Residual entropy of solid CH2D2: counting frozen orientations from data

Problem

From the data below, infer the number W of orientations frozen into a model CH2D2 crystal, with its uncertainty. The values are made for the exercise, not measured. Each ± is an independent standard uncertainty; mass, pressure and temperatures are taken as error-free.

Gas: molecular mass m = 18.044 amu, symmetry number σ = 2, rotational constants B₁, B₂, B₃ = 4.30, 3.51, 3.05 cm⁻¹, each ± 0.01 cm⁻¹.

Calorimetry at p = 100 kPa:
- Heat capacity at T₀ = 10.0 K: C₀ = 4.5 ± 0.3 J/(K mol).
- Entropy gain of the solid from T₀ to melting: Sₛ = 63.0 ± 0.4 J/(K mol).
- Melting at T_f = 90.5 K: ΔH_f = 930 ± 10 J/mol.
- Liquid, constant heat capacity: Cₗ = 55.0 ± 0.5 J/(K mol).
- Boiling at T_b = 112.0 K: ΔH_v = 8200 ± 30 J/mol.

Model

The vapour is an ideal gas of classical rigid rotors in their vibrational and nondegenerate electronic ground state. Nuclear spins stay random throughout; their entropy cancels and is omitted. The heating path is reversible, with heat capacity proportional to T³ below T₀.

Each molecule freezes independently into one of W equally likely orientations. N molecules have Wᴺ configurations, so S(0) = R ln W per mole. Spectroscopy gives S(T_b), calorimetry gives S(T_b) − S(0). Hence

ΔS = S_spec − S_cal = R ln W.

Let the orientations be generated by a site rotation group of order σ_site containing the molecule's rotation group. Each orientation then occurs σ times, so W = σ_site/σ.

Inversion

At T = T_b, with Λ = h/√(2πmkT) and q = (1/σ)√[π(kT/hc)³/(B₁B₂B₃)], the Sackur–Tetrode and rotational terms give

S_spec = R[ln(kT/(pΛ³)) + 5/2] + R[ln q + 3/2] = 174.44 J/(K mol).

Integrating dH/T, where the T³ range contributes C₀/3,

S_cal = C₀/3 + Sₛ + ΔH_f/T_f + Cₗ ln(T_b/T_f) + ΔH_v/T_b = 159.71 J/(K mol).

Thus ΔS = 14.73 J/(K mol) and W = exp(ΔS/R) = 5.88.

Error propagation

To first order,

δ(ΔS) = −(R/2) Σᵢ δBᵢ/Bᵢ − δC₀/3 − δSₛ − δΔH_f/T_f − δCₗ ln(T_b/T_f) − δΔH_v/T_b.

Independent errors add in quadrature. In this order the six terms contribute 0.020, 0.10, 0.40, 0.11, 0.11 and 0.27 J/(K mol), giving u = 0.52 J/(K mol). Sₛ supplies 60% of the variance.

Since δW/W = δ(ΔS)/R, an absolute entropy error becomes a relative error in the count:

W = 5.88 ± 0.36, σ_site = σW = 11.8 ± 0.7.

The values R ln 5, R ln 6 and R ln 7 lie 2.6u, 0.3u and 2.8u from ΔS. The one integer within 2u is W = 6, with residual entropy R ln 6 = 14.90 J/(K mol).

Then σ_site = 12, matching the twelve rotations of a tetrahedron. A tetrahedral site that does not distinguish H from D admits 4!/(2! 2!) = 6 placements of the two D atoms.

How equal are the populations?

Now let one of the six orientations have frozen probability P = (1 + 5η)/6 and each other one Q = (1 − η)/6, with 0 ≤ η < 1. The Gibbs entropy is

S(0)/R = −P ln P − 5Q ln Q = ln 6 − (5/2)η² + O(η³).

There is no linear term, so the bound on η is taken from the full expression. Requiring S(0) ≥ ΔS − 2u gives η ≤ 0.27. The data therefore agree with equal populations, but also admit one orientation holding up to 39% of the molecules.

The residual entropy of six orientations, plotted against η, leaves R ln 6 with zero slope, so a small imbalance costs almost no entropy. The full expression reaches ΔS − 2u = 13.7 J/(K mol) only at η = 0.27. The quadratic approximation falls faster and would give too tight a bound.

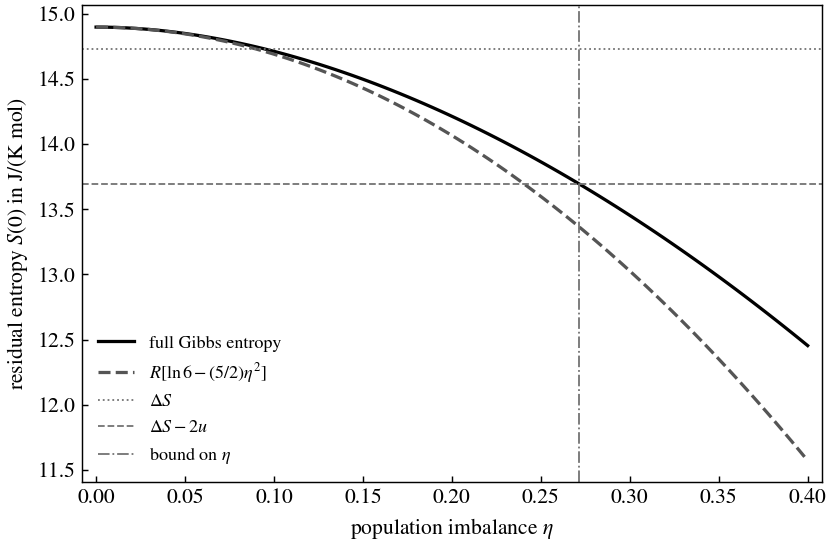

